\section*{Centroid rate theory for a biased Josephson junction: response to six changes}

\subsection*{Problem}

The phase $\varphi$ of an undamped Josephson junction with capacitance $C$, critical current $I_c$ and bias current $jI_c$, $j<1$, moves like a particle of mass $m=(\hbar/2e)^2C$ in the potential $-E_J(\cos\varphi+j\varphi)$, where $E_J=\hbar I_c/2e$. Expanded to third order about $\varphi=\pi/2$, this potential has a well and a barrier top a distance $\ell$ apart. Measure the energy from the well minimum, and let $x$ be the distance from that minimum in units of $\ell$. Then
\begin{equation}\label{eq:cubic}
V=V_b\,v(x),\qquad v(x)=3x^2-2x^3 ,
\end{equation}
and the length $\ell$, the barrier height $V_b$ and the well frequency $\omega$ are
\begin{equation}\label{eq:scales}
\ell=2\sqrt{2(1-j)},\qquad V_b=\frac{4\sqrt2}{3}E_J(1-j)^{3/2},\qquad \omega^2=\frac{6V_b}{m\ell^2}.
\end{equation}

The reference model keeps the cubic on $0\le x\le x_D$ and continues it by two flat asymptotes: $V=0$ for $x<0$ (reactants) and a floor $V=-D$ for $x>x_D$ (products). With $d=D/V_b>0$, continuity requires $2x_D^3-3x_D^2=d$, so that $x_D>3/2$. The assumed parameters of the model junction are $I_c=0.05$ mA, $C=1$ pF, $j=0.98$ and $d=4$. The temperature is $T=10$ mK, and $\beta=1/k_BT$.

Centroid theory takes the rate coefficient to be
\begin{equation}\label{eq:centroid}
k_c=\frac{1}{\sqrt{2\pi m\beta}}\,\frac{\rho_c}{\rho_0},\qquad \rho_0=\sqrt{\frac{m}{2\pi\beta\hbar^2}} .
\end{equation}
Here $\rho_0$ is the reactant partition function per unit phase. The centroid density $\rho_c$ is the integral over closed imaginary-time paths of period $\beta\hbar$ whose time average lies at the dividing point $x_c$, placed at the barrier top, $x_c=1$. Use steepest descent and drop the fluctuation prefactor, so that $\ln(\rho_c/\rho_0)$ is replaced by
\begin{equation}\label{eq:Lambda}
\Lambda=-S/\hbar ,
\end{equation}
where $S$ is the least Euclidean action among these paths. Every statement below about the centroid rate refers to this exponent.

\begin{enumerate}
\item Bound the quantum rate, and find the low-temperature form of $\Lambda$.
\item Predict the sign and size of the change in $\Lambda$ when, one at a time, (a) $T$ is halved, (b) $C$ is quadrupled, (c) $D$ is doubled, (d) the dividing point is moved to $x_c=1/2$, (e) the bias is raised so that $1-j$ is halved, at fixed $d$.
\item Check the predictions by calculating the stationary path in the full reference potential.
\item Predict and calculate the effect of a sixth change: (f) the flat reactant side is replaced by the cubic wall of the metastable well.
\end{enumerate}

\subsection*{Solution 1. The bound and the pinned path}

\paragraph{Quantum rate.} Reactants arrive with energies $E\ge0$ and are transmitted with probability $P(E)\le1$. Hence
\begin{equation}\label{eq:bound}
k=\frac{1}{2\pi\hbar\rho_0}\int_0^\infty P(E)\,e^{-\beta E}\,dE\le\frac{1}{\sqrt{2\pi m\beta}} .
\end{equation}
The quantum rate stays bounded as $T\to0$, whatever the value of $D$. Comparison with \eqref{eq:centroid} shows that the quantity which $\Lambda$ is meant to represent, $\ln(k\sqrt{2\pi m\beta})$, cannot be positive.

\paragraph{Scaled action.} Let $u$ be imaginary time multiplied by $\omega$, let a dot denote $d/du$, and put
\begin{equation}
b=\beta\hbar\omega,\qquad g=\frac{V_b}{\hbar\omega},\qquad y=x_D-x,\qquad a=x_D-x_c .
\end{equation}
Thus $y$ is the distance from the edge of the floor towards the reactants. Since $m\ell^2\omega^2=6V_b$, the action is $S/\hbar=g\int_0^b(3\dot y^2+v)\,du$. Separating the contribution of the floor, with $gbd=\beta D$, gives
\begin{equation}\label{eq:split}
\Lambda=\beta D-g\sigma,\qquad \sigma=\int_0^b\left(3\dot y^2+v+d\right)du\ge0 .
\end{equation}
The centroid condition prescribes the area under the path:
\begin{equation}\label{eq:area}
\int_0^b y\,du=ab\equiv A .
\end{equation}

\paragraph{The cheapest way to collect the area.} Resting on the floor adds nothing to $\sigma$. Resting at $y<0$ adds negative area, which must be made up elsewhere, so the best resting place is the edge $y=0$. On the cubic part,
\begin{equation}\label{eq:p}
v+d=y\,p(y),\qquad p(y)=2y^2-3(2x_D-1)\,y+6x_D(x_D-1).
\end{equation}
The minimum of $p$ lies at $y_*=3(2x_D-1)/4$, which exceeds $x_D$ because $x_D>3/2$. On $0\le y\le x_D$ we therefore have $p\ge p(x_D)=d/x_D$. Each unit of area collected there costs at least $d/x_D$, and collecting all of $A$ there costs an amount proportional to $b$.

On the flat reactant side the potential costs $d$ per unit time, however far the path goes. Consider an excursion of duration $\tau$ and depth $L\gg x_D$, and set $v+d=d$ throughout it. The least kinetic action at fixed area requires constant $\ddot y$, so the excursion is the parabola $y=L(1-4u^2/\tau^2)$, $|u|\le\tau/2$. Its area is $2L\tau/3$ and its kinetic action is $16L^2/\tau$. Eliminating $L$ with \eqref{eq:area} gives
\begin{equation}
\sigma(\tau)=\frac{36A^2}{\tau^3}+d\,\tau ,
\end{equation}
which is least at
\begin{equation}\label{eq:tau}
\tau=\left(\frac{108A^2}{d}\right)^{1/4},\qquad \sigma=\frac43\,d\,\tau .
\end{equation}
This cost grows as $b^{1/2}$, so at large $b$ it is lower than the cost of collecting the area on the cubic part. Sharing the area among $n$ equal excursions multiplies it by $n\cdot n^{-1/2}=\sqrt n$, so the path makes one excursion.

The premises are $L\gg x_D$ and $\tau<b$. Both are met as $b\to\infty$, because $\tau$ and $L=\frac32\,ab/\tau$ grow as $b^{1/2}$. The speed at the ends of the parabola, $4L/\tau=\sqrt{d/3}$, is independent of $b$. The cubic part is thus crossed in a bounded time, and its contribution to $\sigma$ stays finite.

\paragraph{Result.} In physical units the excursion lasts $t=\tau/\omega$. Up to terms that stay finite as $T\to0$,
\begin{equation}\label{eq:result}
\Lambda=G-K,\qquad G=\beta D,\qquad K=\frac{4Dt}{3\hbar},\qquad
t=\left(\frac{18\,m\,a^2\ell^2\beta^2\hbar^2}{D}\right)^{1/4}.
\end{equation}
The gain $G$ grows as $\beta$ and the cost $K$ as $\beta^{1/2}$. The centroid exponent therefore diverges as $T\to0$, in conflict with \eqref{eq:bound}. The constraint fixes the mean position of the path but lets it spend the fraction $1-\tau/b$ of its time at the energy $-D$, below every energy that enters \eqref{eq:bound}. For $D=0$ we have $v\ge0$ everywhere and $\Lambda\le0$, so the divergence is caused by the asymmetry.

For the reference model, $V_b/k_B=6.36$ K, $\omega/2\pi=27.7$ GHz, $g=4.77$, $b=133$, $x_D=2$ and $a=1$. The excursion has $\tau=26.3$ and $L=7.59$. With the subscript 0 marking reference values,
\begin{equation}
G_0=2542.6,\qquad K_0=669.7,\qquad G_0-K_0=1872.9.
\end{equation}

\subsection*{Solution 2. Predictions}

Since $m\propto C$, equation \eqref{eq:result} gives the scaling laws
\begin{equation}\label{eq:scaling}
G\propto\frac{D}{T},\qquad K\propto\frac{C^{1/4}D^{3/4}(a\ell)^{1/2}}{T^{1/2}},\qquad t\propto\frac KD .
\end{equation}
A change that multiplies $G$ by $r_G$ and $K$ by $r_K$ shifts the exponent by
\begin{equation}\label{eq:response}
\Delta\Lambda=(r_G-1)\,G_0-(r_K-1)\,K_0 .
\end{equation}

\paragraph{(a) Temperature halved.} The period doubles, while the excursion lengthens by the factor $\sqrt2$. Thus $r_G=2$ and $r_K=\sqrt2$. Because $G_0>K_0$, the exponent rises on cooling:
$\Delta\Lambda=G_0-(\sqrt2-1)K_0=2265.2$.

\paragraph{(b) Capacitance quadrupled.} The potential is unchanged, so $r_G=1$. The heavier particle pays more kinetic action for the same area, and $r_K=4^{1/4}=\sqrt2$. The exponent falls:
$\Delta\Lambda=-(\sqrt2-1)K_0=-277.4$.
The mass does not enter $G$, so no finite capacitance removes the divergence.

\paragraph{(c) Drop doubled.} The gain doubles, $r_G=2$. The cost rises for two reasons: time away from the floor is dearer, and the edge of the floor moves out to $x_D=2.27$, which increases $a$ to $a'=1.27$. Hence $r_K=2^{3/4}(a'/a)^{1/2}=1.90$. Since $r_K<2$ and $G_0>K_0$, the exponent rises, by $\Delta\Lambda=1941.2$. The bound \eqref{eq:bound} is unaffected.

\paragraph{(d) Dividing point moved towards the reactants.} The gain is unchanged, $r_G=1$. The distance $a$ grows to $a'=1.50$, so more area must be collected, and $r_K=(a'/a)^{1/2}=1.22$. The exponent falls: $\Delta\Lambda=-150.5$. The quantum rate contains no dividing point and does not change.

For any fixed $x_c<x_D$ the cost still grows as $\beta^{1/2}$. For $x_c\ge x_D$ the constant path gives $\Lambda=\beta D$. No temperature-independent choice of $x_c$ removes the divergence.

\paragraph{(e) Bias raised.} By \eqref{eq:scales}, halving $1-j$ multiplies $V_b$ by $2^{-3/2}$ and $\ell$ by $2^{-1/2}$. At fixed $d$ the drop $D$ scales with $V_b$, and $a$ is unchanged. Therefore
\begin{equation}
r_G=2^{-3/2},\qquad r_K=2^{-9/8}\,2^{-1/4}=2^{-11/8}.
\end{equation}
The gain shrinks by a larger factor than the cost, so the positive exponent falls: $\Delta\Lambda=-1232.2$. The Arrhenius exponent $-\beta V_b$, which belongs to the constant path at the barrier top, rises under the same change. The two exponents respond with opposite signs.

\subsection*{Solution 3. Calculation in the full reference potential}

Impose \eqref{eq:area} with a multiplier $f$, making $\sigma-f\int y\,du$ stationary. The path then moves in the tilted potential
\begin{equation}
w(y)=v+d-fy .
\end{equation}
For $0<f<d/x_D$, the bound on $p$ below \eqref{eq:p} shows that $w$ has a corner minimum $w=0$ at $y=0$, where the path can rest, and is positive up to the turning point $y=d/f$ on the flat reactant side. The force is finite, so the velocity is continuous and the path leaves the corner with zero speed. The first integral is then $3\dot y^2=w$. Using $3\dot y^2+v+d=2w+fy$, we find for one excursion
\begin{equation}
\tau=2\int_0^{d/f}\!\sqrt{\frac3w}\,dy,\qquad
A=2\int_0^{d/f}\!y\sqrt{\frac3w}\,dy,\qquad
\sigma=fA+4\int_0^{d/f}\!\sqrt{3w}\,dy .
\end{equation}
On the flat side $w=d-fy$ and the integrals are elementary. Put $w_1=d-fx_D$ and $\tau_1=4\sqrt{3w_1}/f$, the time spent on that side. On the cubic part substitute $y=z^2$. This gives
\begin{equation}\label{eq:fulltau}
\tau=\tau_1+4\sqrt3\int_0^{\sqrt{x_D}}\frac{dz}{\sqrt{p(z^2)-f}},
\end{equation}
\begin{equation}\label{eq:fullA}
A=\tau_1\left(x_D+\frac{2w_1}{3f}\right)+4\sqrt3\int_0^{\sqrt{x_D}}\frac{z^2\,dz}{\sqrt{p(z^2)-f}},
\end{equation}
\begin{equation}\label{eq:fullsigma}
\sigma=fA+\frac23\,w_1\tau_1+8\sqrt3\int_0^{\sqrt{x_D}}z^2\sqrt{p(z^2)-f}\,dz .
\end{equation}
As $f\to0$ the flat side dominates and these expressions reduce to \eqref{eq:tau}.

For each case, solve \eqref{eq:fullA} with $A=ab$ for $f$. Then take the duration from \eqref{eq:fulltau} and the exponent from \eqref{eq:fullsigma} and \eqref{eq:split}. In the table, ``pred.'' refers to \eqref{eq:result}--\eqref{eq:response} and ``calc.'' to this stationary path.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $f$ & $t$ pred. (ps) & $t$ calc. (ps) & $\Lambda$ calc. & $\Delta\Lambda$ pred. & $\Delta\Lambda$ calc. \\
\hline
reference & 0.526 & 151 & 154 & $1874.9$ & -- & -- \\
(a) & 0.372 & 213 & 216 & $4140.2$ & $2265.2$ & $2265.3$ \\
(b) & 0.744 & 213 & 219 & $1599.1$ & $-277.4$ & $-275.8$ \\
(c) & 0.785 & 143 & 147 & $3827.7$ & $1941.2$ & $1952.8$ \\
(d) & 0.430 & 185 & 188 & $1724.5$ & $-150.5$ & $-150.4$ \\
(e) & 0.574 & 165 & 168 & $641.6$ & $-1232.2$ & $-1233.3$ \\
\hline
\end{tabular}
\end{center}

Every row satisfies $f<d/x_D$ and $\tau<b$. All five predicted signs are confirmed. The largest relative deviation of a prediction from the calculated value is 0.59\% for the shifts and 2.6\% for the durations. The least action cannot exceed the action of this path, so the positive exponents in the table establish the conflict with \eqref{eq:bound} in every case.

\subsection*{Solution 4. The cubic wall restored}

\paragraph{Reasoning.} Now \eqref{eq:cubic} holds for all $x\le x_D$, and the floor is kept. The reactant weight is that of the well, whose stationary path $x=0$ has zero action, so $\Lambda$ keeps the definition \eqref{eq:Lambda}. The wall raises the potential for $x<0$ and hence cannot raise $\Lambda$. It also removes the flat side on which the $\beta^{1/2}$ law rested.

Equation \eqref{eq:p} now holds for all $y\ge0$. Completing the square,
\begin{equation}
p(y)=f_*+2(y-y_*)^2,\qquad f_*=6x_D(x_D-1)-2y_*^2 ,
\end{equation}
with $y_*=2.25$ and $f_*=1.875$. As $f_*>0$, the inequality $v+d\ge f_*y$ holds everywhere, the floor included. Every unit of area costs at least $f_*$, and $\sigma\ge f_*ab$. The cost is now proportional to $\beta$, and the exponent must fall:
\begin{equation}
\Lambda\le\beta D-gf_*ab=1350.8,\qquad \Delta\Lambda\le-524.1,
\end{equation}
where the shift is measured from the calculated reference value.

\paragraph{Calculation.} Area is cheapest at $y_*$, so take a path that moves there and waits:
\begin{equation}\label{eq:trial}
y=y_*\tanh^2\!\left[\kappa\left(\frac\tau2-|u|\right)\right]\quad\text{for }|u|\le\frac\tau2,\qquad \kappa=\sqrt{\frac{y_*}{6}},
\end{equation}
with $y=0$ for the rest of the period. The centroid condition becomes
\begin{equation}
y_*\left[\tau-\frac2\kappa\tanh\frac{\kappa\tau}{2}\right]=ab .
\end{equation}
It gives $\tau=62.4$, which is less than $b$. As $T\to0$, $\tau/b\to a/y_*=0.444$, so this excursion has a duration proportional to $\beta$.

The path \eqref{eq:trial} obeys $3\dot y^2=2y(y_*-y)^2$ and stays below $y_*$. Its cost therefore satisfies
\begin{equation}
\sigma-f_*ab\le4\sqrt6\int_0^{y_*}\!\sqrt y\,(y_*-y)\,dy=\frac{16\sqrt6}{15}\,y_*^{5/2}\equiv W .
\end{equation}
The least action lies between the two bounds, so
\begin{equation}\label{eq:wall}
\beta D\left(1-\frac{f_*a}{d}\right)-gW\le\Lambda\le\beta D\left(1-\frac{f_*a}{d}\right).
\end{equation}
With $gW=94.7$, the shift lies between $-618.9$ and $-524.1$, negative as predicted. The width $gW$ of this interval does not depend on temperature. The wall thus lowers the limit of $\Lambda/\beta D$ from 1 to $0.531$, and since this is positive the centroid exponent of the model well still diverges as $T\to0$.

Compared with the exponent $G-K$ of the flat reactant side, the two bounds \eqref{eq:wall} for the cubic wall rise more slowly on cooling, as the figure shows against $b$ at fixed $g=4.77$, $d=4$ and $x_c=1$. The points are the stationary-path values for the flat side at $T=10$ mK and at half that temperature, and they fall on the curve $G-K$. In both potentials the exponent moves ever further above the limit $\Lambda=0$ set by the quantum bound \eqref{eq:bound}.

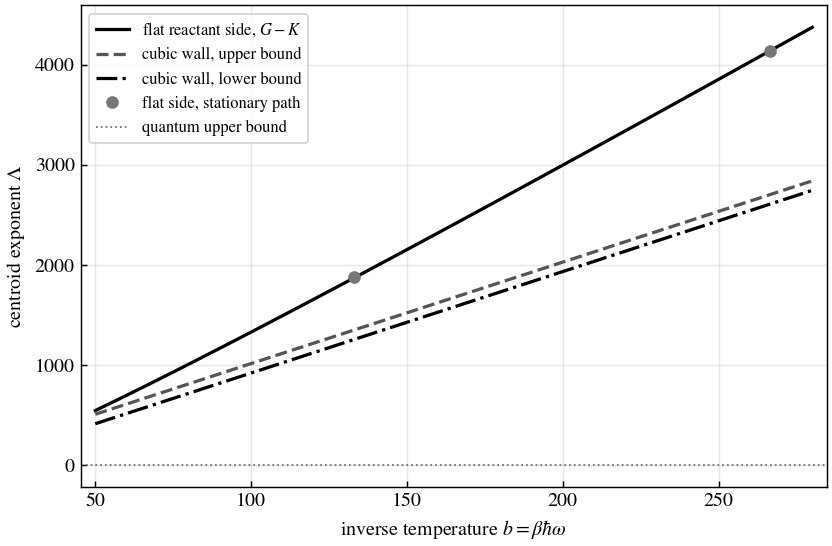

In the same steepest-descent treatment, the decay of the well at zero temperature is governed by the bounce, which obeys $3\dot x^2=v$ and turns at $x=3/2<x_D$. Its exponent is
\begin{equation}
-4g\int_0^{3/2}\sqrt{3v}\,dx=-\frac{36}{5}\,g=-34.4.
\end{equation}
The bounce does not reach the floor, so its exponent is finite, negative and independent of $D$, whereas the centroid exponent \eqref{eq:wall} of the model well is positive and grows in proportion to $1/T$.